You need to coat a trench 42 times as deep as it is wide, down to its floor, without wasting precursor. The drawing shows a model of one atomic-layer-deposition pulse, with values close to those for zinc oxide from diethylzinc and water, at 0.39 Pa and 175 °C. Read where each pair of dark blue lines ends, to about half a trench width.

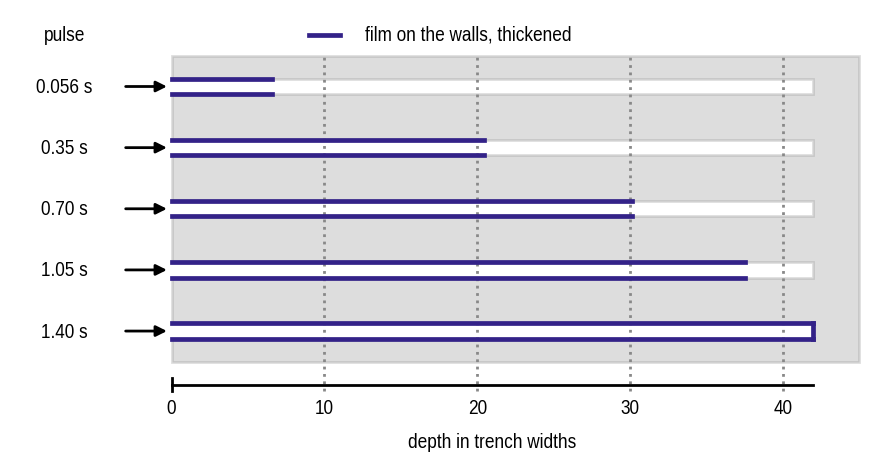

| Pulse (s) | Coated depth (widths) |
|---|---|
| 0.056 | 6.5 |
| 0.35 | 20.5 |
| 0.70 | 30 |
| 1.05 | $d$: your reading |
| 1.40 | 42, floor included |

The last four pulses are 0.35 s apart. The first 0.35 s coats 20.5 widths, the next only 9.5, and the third $d-30$. Each later molecule must find its way through a longer coated stretch, and many return to the opening.

The bottom row is different: there the floor stopped the film, so 42 doesn't tell you when it arrived. Your $d$ does. At the pace of the third step, the remaining depth takes

$$\Delta t \approx 0.35\ \text{s}\times\frac{42-d}{d-30}.$$

Add this to 1.05 s. Because the front keeps slowing, the sum is a lower bound; the model's full value is 1.29 s. Choose 1.40 s: it coats the floor with about 0.1 s to spare. For a trench 30 widths deep, half that pulse is just enough.

Timing: the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
